## Klein factors and Majorana factors in a four-species nanotube

**On the model.** The tube is a ring of length $L$ with four species $j=1,\dots,4$ (two valleys, two spins), each with right and left movers $r=\pm$. The eight channels $\nu=(r,j)$ have an unbounded linear dispersion with velocity $v$. Their levels, measured from the chemical potential, are $\xi_n=(2n-1)\varepsilon$, with integer $n$ and $\varepsilon=\pi\hbar v/L$. Backscattering is a perturbation, so averages are taken in the grand-canonical ensemble of the free channels, with $\beta=1/k_BT$.

**On the identity at finite length.** Let $N_\nu$ count particles relative to the filled sea, and let $b_{\nu n}$ annihilate a density boson of wave number $rq_n$, where $q_n=2\pi n/L$. With $k_F$ measured from the valley centre and a cutoff $a\to0^+$, the bosonisation identity is

$$\psi_\nu(x)=\frac{F_\nu}{\sqrt L}\,e^{ir[k_F+2\pi(N_\nu-1/2)/L]x}\,e^{-A_\nu^\dagger(x)}e^{A_\nu(x)},\qquad A_\nu(x)=\sum_{n\ge1}\frac{e^{irq_nx-q_na/2}}{\sqrt n}\,b_{\nu n}.$$

The bosons commute with $N_\nu$ and $F_\nu$. The unitary Klein factor removes the particle and supplies the exchange sign:

$$[N_\nu,F_{\nu'}]=-\delta_{\nu\nu'}F_\nu,\qquad \{F_\nu,F_{\nu'}\}=\{F_\nu,F_{\nu'}^\dagger\}=0\quad(\nu\ne\nu').$$

**On the long-tube form.** For a right mover, $[A(x),A^\dagger(0)]=-\ln(1-z)$ with $z=e^{2\pi i(x+ia)/L}$. In the ground state this gives

$$\langle\psi_+(x)\psi_+^\dagger(0)\rangle=\frac{e^{i(k_F+\pi/L)x}}{L(1-z)}\;\xrightarrow{L\to\infty}\;\frac{i}{2\pi}\frac{e^{ik_Fx}}{x+ia}.$$

Define the phase fields by $A_\nu-A_\nu^\dagger=-i(r\phi_j-\theta_j)$. Merging the two boson exponentials turns $L^{-1/2}$ into $[L(1-e^{-2\pi a/L})]^{-1/2}$. For $L\to\infty$ at fixed $x$ and $N_\nu$,

$$\psi_\nu=F_\nu(2\pi a)^{-1/2}e^{irk_Fx}e^{-i(r\phi_j-\theta_j)}.$$

**Where the Majorana assumption enters.** The assumption replaces both $F_\nu$ and $F_\nu^\dagger$ by a time-independent Hermitian $\eta_\nu$, with $\{\eta_\nu,\eta_{\nu'}\}=2\delta_{\nu\nu'}$. This keeps the exchange signs and gives up the counting rule: the adjoint of $[N,F]=-F$ is $[N,F^\dagger]=F^\dagger$, so a Hermitian $F$ obeying it would vanish.

Counting affects the dynamics because adding $N$ particles, or $N$ holes, costs $\sum_{n=1}^N\xi_n=\varepsilon N^2$:

$$H=\varepsilon\sum_\nu\Big(N_\nu^2+2\sum_{n\ge1}n\,b_{\nu n}^\dagger b_{\nu n}\Big).$$

In imaginary time, $X(\tau)=e^{\tau H}Xe^{-\tau H}$ with $0<\tau<\beta$, the Klein factor evolves as

$$F_\nu(\tau)=F_\nu\,e^{-\varepsilon\tau(2N_\nu-1)}.$$

The Majorana replacement sets this exponential to one.

**On the backscattering operator.** Take two different species, labelled 1 and 2, that reverse direction at $x=0$:

$$O=\psi_{+,1}^\dagger\,\psi_{-,1}\,\psi_{-,2}^\dagger\,\psi_{+,2}.$$

Its Klein product $K=F_{+,1}^\dagger F_{-,1}F_{-,2}^\dagger F_{+,2}$ shifts four particle numbers by one each, at the cost

$$\Delta E=4\varepsilon+2\varepsilon\,(N_{+,1}-N_{-,1}+N_{-,2}-N_{+,2}).$$

Hence $K^\dagger(\tau)K=e^{-\tau\Delta E}$, where the Majorana product gives one. Let $C(\tau)=\langle O^\dagger(\tau)O\rangle$, and let $C_M$ be its Majorana version with the same discrete bosons. Numbers and bosons are statistically independent, and the weights are even in each $N_\nu$. With $y=\beta\varepsilon$ and $s=\tau/\beta$,

$$R\equiv\frac{C}{C_M}=f^4,\qquad f=\frac{\sum_N e^{-yN^2-ys(2N+1)}}{\sum_N e^{-yN^2}},$$

where $N$ runs over all integers. Each distinct channel contributes one factor $f$. Thus $R$ holds for any backscattering operator built from four distinct channels, and the one-particle operator $\psi_{+,j}^\dagger\psi_{-,j}$ acquires $f^2$.

**The first correction.** Completing the square in the numerator and applying Poisson summation gives

$$R=e^{-4ys(1-s)}\left[\frac{\Theta(s)}{\Theta(0)}\right]^4,\qquad \Theta(s)=1+2\sum_{m\ge1}e^{-\pi^2m^2/y}\cos2\pi ms.$$

The bracket differs from one by terms of order $e^{-\pi^2/y}$, so it adds nothing to the power series in $y$. Therefore

$$\boxed{R=1-4s(1-s)\,\frac{\pi\hbar v}{Lk_BT}+O(y^2).}$$

The first-order term is largest at $\tau=\beta/2$, where it equals $-y$.

**On what the correction cancels.** Wick's theorem for the bosons gives $C_M=g_M^4$, with

$$g_M=\frac1L\exp\sum_{n\ge1}\frac1n\left[e^{-2nys}+\frac{2\cosh(2nys)-2}{e^{2ny}-1}\right].$$

The product $fg_M$ equals the fermion propagator $L^{-1}\sum_n e^{-\tau\xi_n}/(1+e^{-\beta\xi_n})$, summed over all levels. At $T=0$ and fixed $\tau$, $f=e^{-\varepsilon\tau}$, and expansion in $\varepsilon\tau$ gives

$$C_M=\frac{1}{L^4(1-e^{-2\varepsilon\tau})^4}=\frac{1+4\varepsilon\tau+\dots}{(2\pi\hbar v\tau)^4},$$

$$C=\frac{1}{(2L\sinh\varepsilon\tau)^4}=\frac{1-\tfrac23(\varepsilon\tau)^2+\dots}{(2\pi\hbar v\tau)^4}.$$

The Klein factors cancel the $1/L$ term of the discrete bosons, so keeping discrete bosons alongside Majorana factors leaves a spurious linear term. At large $\tau$, $C$ decays as $e^{-4\varepsilon\tau}$ while $C_M$ tends to a constant. The replacement thus moves the lowest excitation created by $O$ from $4\varepsilon$ to zero energy.

**On the size.** For a model tube with assumed $v$ = 8 × 10⁵ m/s and assumed $L$ = 1000 nm, $\varepsilon$ is 1.65 meV and the lost threshold $4\varepsilon$ is 6.62 meV. At $\tau=\beta/2$ the model gives:

| $T$ (K) | $y$ | $e^{-y}$ | $R$ |
|---|---|---|---|
| 300 | 0.0640 | 0.938 | 0.938 |
| 77 | 0.249 | 0.779 | 0.779 |
| 20 | 0.960 | 0.383 | 0.383 |
| 4 | 4.80 | 0.00824 | 0.00102 |

At 300 K the Klein factors lower the correlator by 6.20 percent, against 6.40 percent from the first-order term. At 4 K, where $y>1$, the Majorana form is too large by a factor of 980. Reaching $R$ = 0.99 at 300 K takes $L=\pi\hbar v/(k_BT\,|\ln R|)$, which is 6.37 times the assumed length.

How far can the tube be cooled before the Majorana replacement fails? The plot shows $R$ at $\tau=\beta/2$ against temperature for $v$ = 8 × 10⁵ m/s and $L$ = 1000 nm, together with $e^{-y}$ and the first-order form $1-y$. At high temperature $R$ approaches the Majorana value of one as $1-y$, but at $y=1$, or $T$ = 19.2 K, it has already fallen to about 0.37; there $e^{-y}$ still follows the full result closely, while the first-order form has dropped to zero.

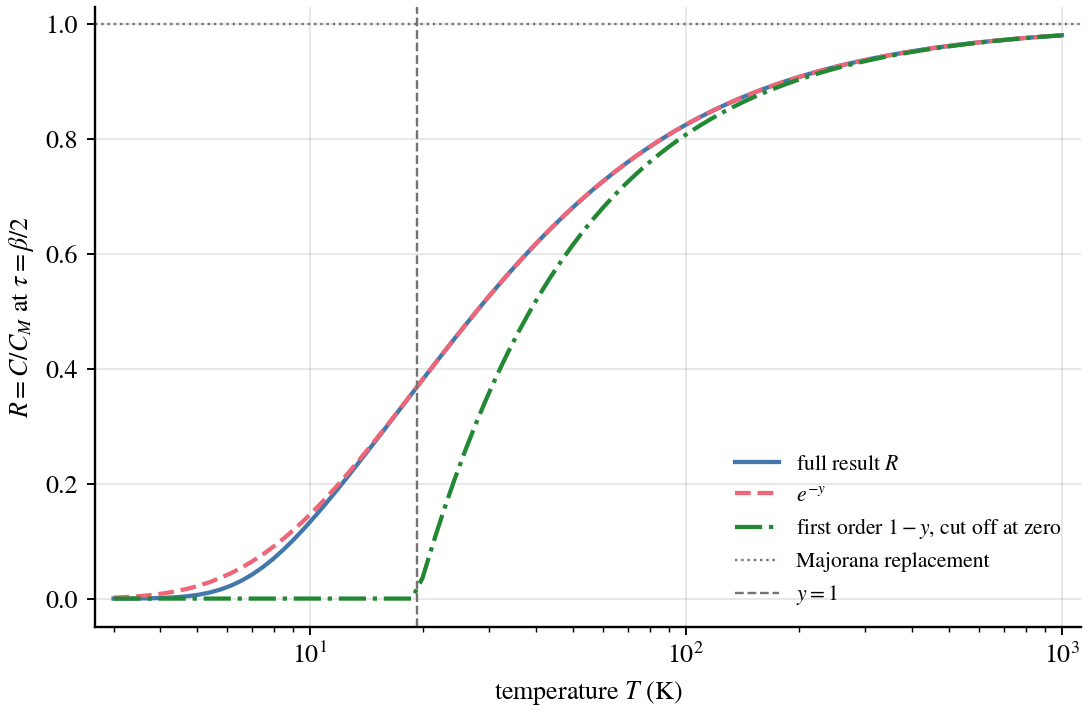

